The Welton picture and ratio screening of the self-energy: limits and scaling for Na-like tungsten

1. Scales and conventions

An electron of mass m and charge −q is bound to a fixed nucleus of charge Zq. Units are SI, α = q²/(4πε₀ħc), and x = Zα lies between 0 and 1. V is the electron's potential energy, −xħc/r for a point nucleus, and a positive shift means weaker binding. Our case is the 3s electron of W⁶³⁺ (Z = 74) outside the core 1s²2s²2p⁶. Its hydrogenic reference, marked H, is the 3s electron of W⁷³⁺. Orbitals obey the Schrödinger equation unless called Dirac or Dirac–Fock.

The constants m, c and ħ give the energy mc² and the length ƛ = ħ/(mc) = 386 fm. The Coulomb field adds the energy x²mc² and the length a = ƛ/x. For tungsten, x = 0.540 and a = 715 fm.

The Welton picture takes the self-energy to be the mean change of V when the vacuum field displaces the electron by δr.

Predict: which powers of α and x does this change carry?

The displacement is linear in q, so ⟨δr²⟩ is αƛ² times a dimensionless factor. Its direction averages out, so the shift involves the curvature of V, of order x²mc²/a². The product is αx⁴mc². The remaining factor depends on pure numbers: the principal quantum number n, the cut-offs in units of mc², the sizes of the jitter, nucleus and core in units of a, and 1/Z.

2. The size of the jitter

Let the electron respond as a free, nonrelativistic particle to the electric field at its undisplaced position. A mode of frequency ω = ck and field E then displaces it by qE/(mω²). There are ω²/(π²c³) modes per unit volume and frequency, each with energy ħω/2. Equating their energy density to ε₀⟨E²⟩ gives d⟨E²⟩ = ħω³dω/(2π²ε₀c³).

Predict: do high or low frequencies dominate ⟨δr²⟩?

Neither does. The squared response contributes 1/ω⁴, leaving dω/ω, so every octave counts equally:

⟨δr²⟩ = (2α/π)ƛ²L,  L = ln(k_max/k_min).  (1)

We set ħck_max = mc², where the nonrelativistic premise ends, and ħck_min = xᵖmc² for every n. Thus L = p ln(1/x).

The choice p = 1 keeps the modes with k > 1/a. The choice p = 2 keeps all modes above the orbital frequency scale ω₀ = x²mc²/ħ. To compare them, add a restoring force −mω₀²δr. The response 1/ω² becomes 1/(ω² − ω₀²) = (1 + ω₀²/ω² + …)/ω², so the crossover from bound to free motion lies at ω₀. For small x, the modes between the two cut-offs therefore respond freely too, and including them doubles L. We carry both choices. For tungsten the root-mean-square displacement is 20.7 fm with p = 1 and 29.2 fm with p = 2.

3. The hydrogenic shift

Expand V(r + δr) to second order. Isotropy gives ⟨δrᵢ⟩ = 0 and ⟨δrᵢδrⱼ⟩ = δᵢⱼ⟨δr²⟩/3, so first-order perturbation theory yields

ΔE = (1/6)⟨δr²⟩⟨∇²V⟩,  (2)

where the last bracket is an average over the orbital.

Predict: which orbitals shift in the field of a point nucleus?

Since ∇²V = 4πxħc δ³(r), those with density at the origin do. For ns states |ψ(0)|² = 1/(πn³a³), so ⟨∇²V⟩_H = 4x⁴mc²/(n³ƛ²) and

ΔE_H = [4α(Zα)⁴mc²/(3πn³)] p ln(1/(Zα)).  (3)

For tungsten 3s this is 3.07 eV with p = 1 and 6.14 eV with p = 2. Relative to the binding energy x²mc²/(2n²), the shift is 8αx²L/(3πn), here 3.71 × 10⁻⁴ for p = 1. That fraction vanishes both at small x and at large n.

Predict: does the shift grow as Z⁴?

It grows more slowly, because the frequency window narrows:

d ln ΔE_H/d ln Z = 4 − 1/ln(1/x).

The exponent tends to 4 as x → 0. It is 3.80 for hydrogen and 2.38 for tungsten. As x → 1 the window closes, with L ≈ p(1 − x).

Changing either cut-off by a factor e changes L by 1. The crossover from a shift set by the logarithm to one set by the choice of cut-offs is therefore L = 1, which for p = 1 lies at Z ≈ 50. Tungsten is beyond it, with L = 0.616.

4. Finite jitter and finite nucleus

The Coulomb potential is singular, so we check the Taylor expansion by averaging V directly. Take δr to be Gaussian, with weight exp(−δr²/s²) and s² = 2⟨δr²⟩/3. The averaged potential is that of a Gaussian charge cloud, −xħc erf(r/s)/r. The first-order shift becomes

ΔE = 4πxħc ∫ r erfc(r/s) |ψ(r)|² dr.

Integrals without stated limits run from 0 to ∞.

Predict: is the leading correction linear or quadratic in s/a?

It is linear, because the density has a cusp: |ψ(r)|² = |ψ(0)|²(1 − 2r/a + …). With ∫r erfc(r/s)dr = s²/4 and ∫r² erfc(r/s)dr = s³/(3√π),

ΔE = ΔE_H [1 − 8s/(3√π a) + …].

For tungsten with p = 1, s/a = 0.0236. The bracket is 0.9645, and the full 3s integral gives 0.9652.

In the opposite regime, s ≫ n²a, use erfc(r/s) ≈ 1 − 2r/(√π s). The first-order shift then saturates as x²mc²/n² − 2xħc/(√π s). The small-s regime ends at s of order a. However, (s/a)² = (4pα/3π)x² ln(1/x), and x² ln(1/x) has the maximum 1/(2e). Hence s/a ≤ 0.0338 for both choices of p, and no x reaches this crossover.

Now return to (2) and spread the nuclear charge uniformly over a sphere of radius R ≪ a. Near the nucleus the Schrödinger equation reduces to ∇²ψ = 2mVψ₀/ħ², with ψ₀ the point-nucleus value of ψ(0). Because ∇²|r − r′| = 2/|r − r′|, the solution is ψ = ψ₀(1 − d/a), where d is the mean distance from r to the nuclear charge. Two points in a uniform sphere are on average 36R/35 apart, so ⟨∇²V⟩ gains the factor 1 − 72R/(35a). For an assumed model radius R = 7 fm, this is 0.980. The expansion ends at R of order a. For R so large that the orbit lies inside the sphere, ⟨∇²V⟩ = 3xħc/R³, independent of n.

5. The ratio rule

Treat the core as a fixed charge cloud of number density f_c, and let f_N be the nuclear charge distribution normalised to one. For the electrostatic potential energy V of both, Poisson's equation gives

∇²V = 4παħc (Z f_N − f_c).

Predict: what can be said about the screened shift without knowing L?

Suppose that (2) holds in both ions with the same ⟨δr²⟩. Dividing one shift by the other removes the cut-offs. Writing SE for the self-energy,

SE(ns) = SE_H(ns) Q,  Q = ⟨∇²V⟩_DF/⟨∇²V⟩_H.  (4)

Here DF denotes the Dirac–Fock orbital of the many-electron ion, and the denominator uses the hydrogenic Dirac orbital for the same nucleus. Inserting an SE_H other than (3) adds the premise that all of it scales with ⟨∇²V⟩. If screening multiplied k_min by κ, the right side would gain the factor 1 − (ln κ)/L, which tends to 1 for large L.

6. Small and large x in the Dirac density

Let G and F be r times the large and small radial components of an s orbital. Near a point nucleus, the most singular terms of the Dirac equation are

r dG/dr = G + xF,  r dF/dr = −F − xG.

A solution proportional to r^γ requires γ² = 1 − x². With the positive root, the density varies as r^(2γ−2) and diverges at the origin. Between r = a and r = R this power law grows by

B = (a/R)^(2−2γ).

For small x, 2 − 2γ ≈ x² and B ≈ 1 + x² ln(a/R). The crossover to the full power law lies at ln B = 1, which is Z ≈ 61 with R held at the assumed value. Tungsten is beyond it, with γ = 0.842 and B = 4.33.

Predict: does Q diverge as R → 0?

It does not. A core potential that is finite at the origin is absent from the singular terms, so both ions have the same γ. The divergent factor cancels, and Q tends to the ratio of the coefficients of r^(2γ−2).

7. Screening by one shell of charge

To evaluate Q, we replace the Dirac–Fock problem by a model: a point nucleus, Schrödinger orbitals in numerator and denominator, no exchange, and screening to first order in 1/Z.

Begin with one electron's charge spread over a thin shell of radius r_b. With t = 2r/(3a) and b = 2r_b/(3a), the 3s equation for u ∝ rψ reads

Λu + (3/Z)vu = ηu,  Λ = −d²/dt² − 3/t + 1/4,  v = 1/max(t, b),

where η is the energy change in units of 2x²mc²/9. The unperturbed solution is u₀ = P e^(−t/2), with P = t − t² + t³/6 and u₀′(0) = 1. Put u = u₀ + u₁/Z and η = η₁/Z, with u₁ orthogonal to u₀ to preserve the norm. Then Λu₁ = (η₁ − 3v)u₀.

To find u₁′(0), introduce

g = [1 − 6t² + 2t³ − t⁴/12 − 3P(ln t + γ_E)] e^(−t/2),

where γ_E is Euler's constant. Substitution shows that g(0) = 1, Λg = −u₀/2 and ∫gu₀ dt = 0. Integration by parts gives ∫(gΛu₁ − u₁Λg)dt = u₁′(0), so u₁′(0) = −3∫gvu₀ dt.

The density at the nucleus is proportional to u′(0)², so it falls by the fraction S/Z, with S = 6∫gvu₀ dt. The shell's own term in ∇²V subtracts a further T/Z, with T = |ψ(r_b)/ψ(0)|² = (P(b)/b)²e^(−b). Therefore

Q = 1 − w/Z,  w = S + T.  (5)

Predict: what is w for a very small shell, and for a very large one?

A vanishing shell turns Z into Z − 1. Since ⟨∇²V⟩ ∝ Z⁴, w must be 4, and (5) indeed gives S = 3 and T = 1. For small b, gu₀ ≈ t inside the shell, so S ≈ 3 − 6∫₀ᵇ t(1/t − 1/b)dt = 3 − 3b. Also T ≈ 1 − 3b, and

w ≈ 4 − 6b = 4(1 − r_b/a).

A very large shell adds a constant potential over the orbit, which drops out because ∫gu₀ dt = 0. What remains is 6gu₀(1/t − 1/b) integrated over t > b. There gu₀ ≈ −t⁷e^(−t)/72, which gives

w ≈ b⁵e^(−b)/12.

There are thus two crossovers. Full screening ends at r_b of order a. Exponential decay takes over beyond the classical turning point t = 12, or r_b = 18a. Equation (5) gives:

r_b = a/2: w = 2.30
r_b = a: w = 1.63
r_b = 5a: w = 1.20
r_b = 15a: w = 0.363
r_b = 30a: w = 6.3 × 10⁻⁴

Equation (5) splits the screening of the 3s shift by one shell into S, from the lower density at the nucleus, and T, the shell's own term; the plot shows both and their sum w against r_b/a. As the shell grows to r_b = a, w falls from the full-screening value 4 to 1.63, and beyond that radius T is small, so w is almost entirely S. While the shell lies within the 3s orbit, S and w oscillate, with two local maxima, before they decay towards zero for a shell outside it.

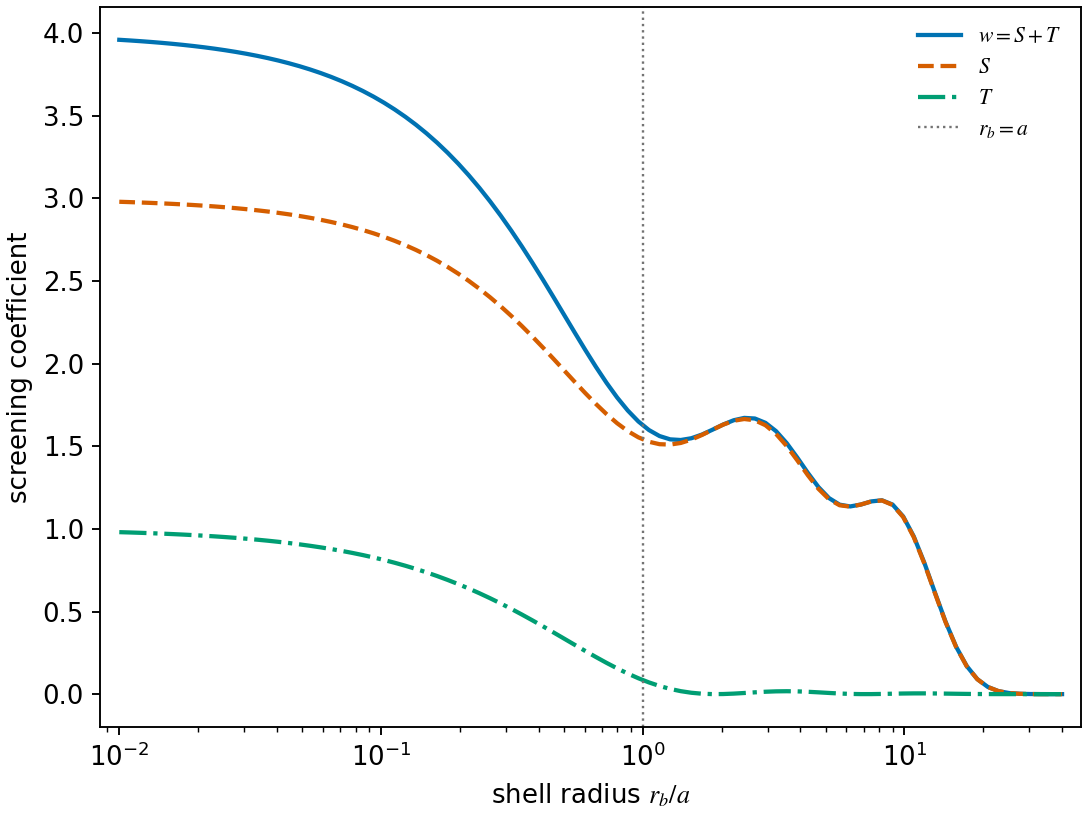

8. The ten-electron core of W⁶³⁺

Predict: do ten core electrons give Q = (1 − 10/Z)⁴ = 0.559?

That would require the whole core to lie well inside r = a. Take instead the hydrogenic radial probability densities in ρ = r/a: 4ρ²e^(−2ρ) for 1s, ρ²(2 − ρ)²e^(−ρ)/8 for 2s, and ρ⁴e^(−ρ)/24 for 2p. At first order the shells add, so we average S and T over each density. For S this amounts to using the cloud's electrostatic potential as v. Per electron:

1s: S = 1.65, T = 0.096
2s: S = 1.23, T = 0.016
2p: S = 1.32, T = 0.0089

With occupations 2, 2 and 6, the S terms sum to 13.69 and the T terms to 0.28. Calling their total C = 13.97,

Q = 1 − C/Z = 0.811.

The expansion needs Z ≫ C. Its first-order term reaches unity at Z = C, and at Z = 11 it would make Q negative. Along the Na-like sequence, the screening change SE − SE_H = −(C/Z)SE_H scales as Z³ ln(1/(Zα)).

Combining (3) and (4) gives the model's 3s self-energy of W⁶³⁺:

p = 1: SE = 2.49 eV, lowered by 0.580 eV
p = 2: SE = 4.98 eV, lowered by 1.16 eV

Predict: can an effective charge Z − σ replace the ratio rule?

Matching (1 − σ/Z)⁴ to Q at first order gives σ = C/4 = 3.49. Putting Z − σ into all of (3), however, also moves the lower cut-off. To first order this multiplies the result by 1 + σ/(Z ln(1/x)) = 1.08 for either p, a departure from the premise of equal ⟨δr²⟩.

In a Dirac orbital, Z − σ also changes γ to γ′ = √(1 − (Z − σ)²α²). The density ratio at the nucleus then contains the factor (R/a)^(2γ′−2γ), which is 0.864 for the assumed radius and vanishes as R → 0. The ratio Q in (4) stays finite and nonzero in that limit, because both of its orbitals see the full nuclear charge at the origin.